\section*{Margin comments on the Scharfetter--Gummel flux: the straight potential between two nodes}

\paragraph{Beside the statement of the result.}
Two mesh nodes a distance $h$ apart carry the electron densities $n_0$ and $n_1$ and the potentials $\psi_0$ and $\psi_1$. Let $s=x/h$ run from 0 to 1 between them, and let $u=q\psi/(k_BT)$ and $d=u_1-u_0$, with $q>0$ the elementary charge. The particle flux $F$ of electrons is counted positive from node 0 to node 1. Define
\begin{equation}
a(d)=\frac d2\coth\frac d2-1,\qquad a(0)=0 .
\label{eq:a}
\end{equation}
The Scharfetter--Gummel flux is then
\begin{equation}
F_{\mathrm{SG}}=\frac Dh\left[d\,\frac{n_0+n_1}{2}-(1+a)(n_1-n_0)\right].
\label{eq:sg}
\end{equation}
With $a=0$ this is the central-difference flux. The scheme therefore keeps the central drift term and replaces $D$ by $D(1+a)$ in the diffusion term. The added diffusion is $Da$.

\paragraph{Beside the words ``integrate between the nodes''.}
The premises are a flux along the mesh edge that does not vary with $x$, a constant $D$, and the Einstein relation $D=\mu k_BT/q$. Electrons drift towards higher potential, so
\begin{equation}
F=-\frac Dh\left(\frac{dn}{ds}-n\frac{du}{ds}\right)=-\frac Dh\,e^{u}\frac{d}{ds}\left(n\,e^{-u}\right).
\end{equation}
Multiply by $e^{-u}$, integrate over $s$, and multiply numerator and denominator by $e^{u_0}$:
\begin{equation}
F=\frac Dh\,\frac{n_0-n_1e^{-d}}{\displaystyle\int_0^1 e^{-(u-u_0)}\,ds}.
\label{eq:exact}
\end{equation}
Up to here the shape of the potential is free. The assumption examined in these comments enters at the next step: $u-u_0=ds$, a straight line. It makes the integral equal to $(1-e^{-d})/d$, and
\begin{equation}
F_{\mathrm{SG}}=\frac Dh\left[\frac{d}{1-e^{-d}}\,n_0-\frac{d}{e^{d}-1}\,n_1\right].
\end{equation}
The two coefficients are $1+a+d/2$ and $1+a-d/2$. Collecting the sum and the difference of the densities gives \eqref{eq:sg}.

\paragraph{Beside the words ``added diffusion''.}
Integrating the flux equation directly, with the straight potential, gives $F=(D/h)[d\,\langle n\rangle-(n_1-n_0)]$, where $\langle n\rangle=\int_0^1 n\,ds$. Comparison with \eqref{eq:sg} yields
\begin{equation}
\langle n\rangle=\frac{n_0+n_1}{2}-\frac{a}{d}\,(n_1-n_0).
\end{equation}
The term $Da$ thus converts the arithmetic mean of the densities into the mean of the density profile between the nodes. Under the stated premises and a straight potential it introduces no error into the flux.

\paragraph{Beside the two limits.}
For $d\to0$, $a/d^2\to1/12$, so the added diffusion starts as $Dd^2/12$. For $|d|\to\infty$, $1+a-|d|/2\to0$. The total coefficient tends to $D|d|/2$, and the added part behaves as $D(|d|/2-1)$. The total $D|d|/2$ is that of the pure upwind drift flux, which is $Dd\,n_0/h$ for $d>0$. An upwind scheme that also retains the physical diffusion term has the total $D(1+|d|/2)$, which exceeds the Scharfetter--Gummel limit by $D$.

\paragraph{Beside the straight line: what a depleted channel does to it.}
Consider a mesh edge along the channel of a GaAs MESFET, in the depleted strip next to the drain-side end of the gate. In the model, ionised donors of uniform density $N$ supply all the charge, and the second derivative of $\psi$ across the channel is set to zero. Poisson's equation then reads $d^2\psi/dx^2=-qN/(\varepsilon\varepsilon_0)$, or
\begin{equation}
\frac{d^2u}{ds^2}=-\kappa,\qquad \kappa=\frac{h^2}{L^2},\qquad L^2=\frac{\varepsilon\varepsilon_0k_BT}{q^2N}.
\end{equation}
With the node values kept, the potential is a parabola above its chord:
\begin{equation}
u-u_0=ds+\frac{\kappa}{2}\,s(1-s).
\label{eq:par}
\end{equation}

\paragraph{Beside the integral, done again.}
Insert \eqref{eq:par} into \eqref{eq:exact}. The numerator is unchanged, so the ratio of the fluxes is
\begin{equation}
\frac{F}{F_{\mathrm{SG}}}=\frac{1}{\left\langle e^{-\kappa s(1-s)/2}\right\rangle_d},\qquad
\langle f\rangle_d=\frac{\int_0^1 f\,e^{-ds}\,ds}{\int_0^1e^{-ds}\,ds}.
\label{eq:ratio}
\end{equation}
To first order in $\kappa$ the ratio is $1+\frac{\kappa}{2}\langle s(1-s)\rangle_d$. Since $s(1-s)$ vanishes at both ends, two integrations by parts give
\begin{equation}
\int_0^1 s(1-s)e^{-ds}\,ds=\frac{1}{d^2}\left[1+e^{-d}-\frac{2(1-e^{-d})}{d}\right].
\end{equation}
Division by $(1-e^{-d})/d$ turns the right-hand side into $2a/d^2$. Hence
\begin{equation}
F=F_{\mathrm{SG}}\left[1+\kappa\,\frac{a(d)}{d^2}+O(\kappa^2)\right].
\label{eq:corr}
\end{equation}
The function that measures the added diffusion also measures the first correction for a curved potential.

\paragraph{Beside the corrected flux: three readings.}
First, the correction multiplies the whole flux, drift and diffusion alike, so it cannot be absorbed into $D(1+a)$ alone. The equilibrium condition $n_1=n_0e^{d}$ still gives zero flux.

Second, for $\kappa>0$ the denominator in \eqref{eq:ratio} is below 1. The straight-line scheme then underestimates the magnitude of every non-zero flux, whichever way it runs.

Third, for $d\to+\infty$ at fixed $\kappa$, the drift factor $d(1+\kappa a/d^2)$ approaches $d+\kappa/2$. By \eqref{eq:par} this is $du/ds$ at node 0. The correction replaces the mean slope by the slope at the upwind node.

\paragraph{Beside the question of size: a bound.}
The partial-fraction series of the hyperbolic cotangent gives
\begin{equation}
\frac{a(d)}{d^2}=\sum_{k=1}^{\infty}\frac{2}{d^2+4\pi^2k^2}\le\frac1{12}.
\label{eq:series}
\end{equation}
Jensen's inequality for the convex exponential, applied to \eqref{eq:ratio}, gives $F/F_{\mathrm{SG}}\le e^{\kappa a/d^2}\le e^{\kappa/12}$ for $\kappa>0$ and $F_{\mathrm{SG}}\ne0$. A relative flux error, referred to $F_{\mathrm{SG}}$, of at most $\tau$ is therefore ensured by
\begin{equation}
h\le L\sqrt{12\ln(1+\tau)} .
\label{eq:h}
\end{equation}

\paragraph{Beside the gate edge: numbers.}
Take $T=300$ K, the static dielectric constant $\varepsilon=12.87$ of GaAs (compiled value, Rakita 2019), an assumed donor density $N=10^{17}\ \mathrm{cm^{-3}}$ and an assumed mean potential gradient of 0.01 V/nm along the edge. Then $L=13.6$ nm. The table keeps the mean gradient fixed and varies the spacing. Its last two columns give $F/F_{\mathrm{SG}}-1$ in percent, from \eqref{eq:corr} and from numerical integration of \eqref{eq:ratio}.

\begin{center}
\begin{tabular}{cccccc}
$h$ (nm) & $d$ & $\kappa$ & $a$ & first order (\%) & integral (\%)\\
\hline
2.5 & 0.967 & 0.0340 & 0.0767 & 0.2789 & 0.2792\\
5 & 1.93 & 0.136 & 0.294 & 1.068 & 1.072\\
10 & 3.87 & 0.544 & 1.02 & 3.695 & 3.741
\end{tabular}
\end{center}

At a spacing of 5 nm the straight potential thus costs 1.07 percent of the flux to first order, while the added diffusion is 29.4 percent of $D$. Their ratio $\kappa/d^2=0.0363$ does not depend on $h$ at fixed mean gradient, because $\kappa$ and $d^2$ both scale as $h^2$. By \eqref{eq:series}, $a$ grows with $|d|$, so the correction grows with the spacing. For a tolerance $\tau$ of 1 percent, \eqref{eq:h} allows spacings up to 4.69 nm. These values belong to the model with its assumed doping and gradient.

The spacing $h$ is varied in the plot of the relative flux error $F/F_{\mathrm{SG}}-1$, with $T=300$ K, $\varepsilon=12.87$, $N=10^{17}\ \mathrm{cm^{-3}}$ and the mean gradient of 0.01 V/nm held fixed. The first-order correction and the integral almost coincide, and both stay below the bound $e^{\kappa/12}-1$. The bound reaches the tolerance of 1 percent at 4.69 nm, whereas the integral reaches it only at a somewhat larger spacing.

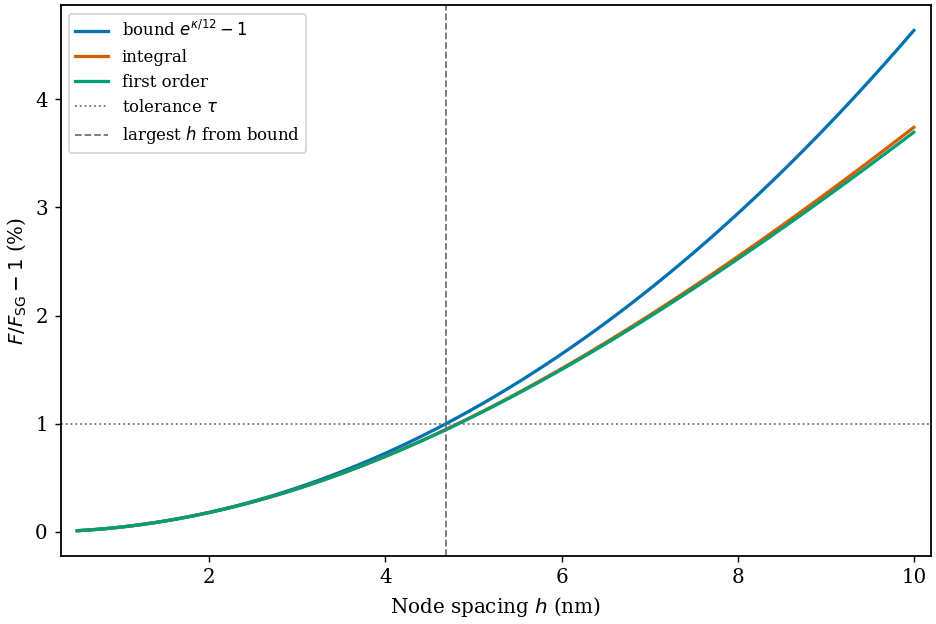

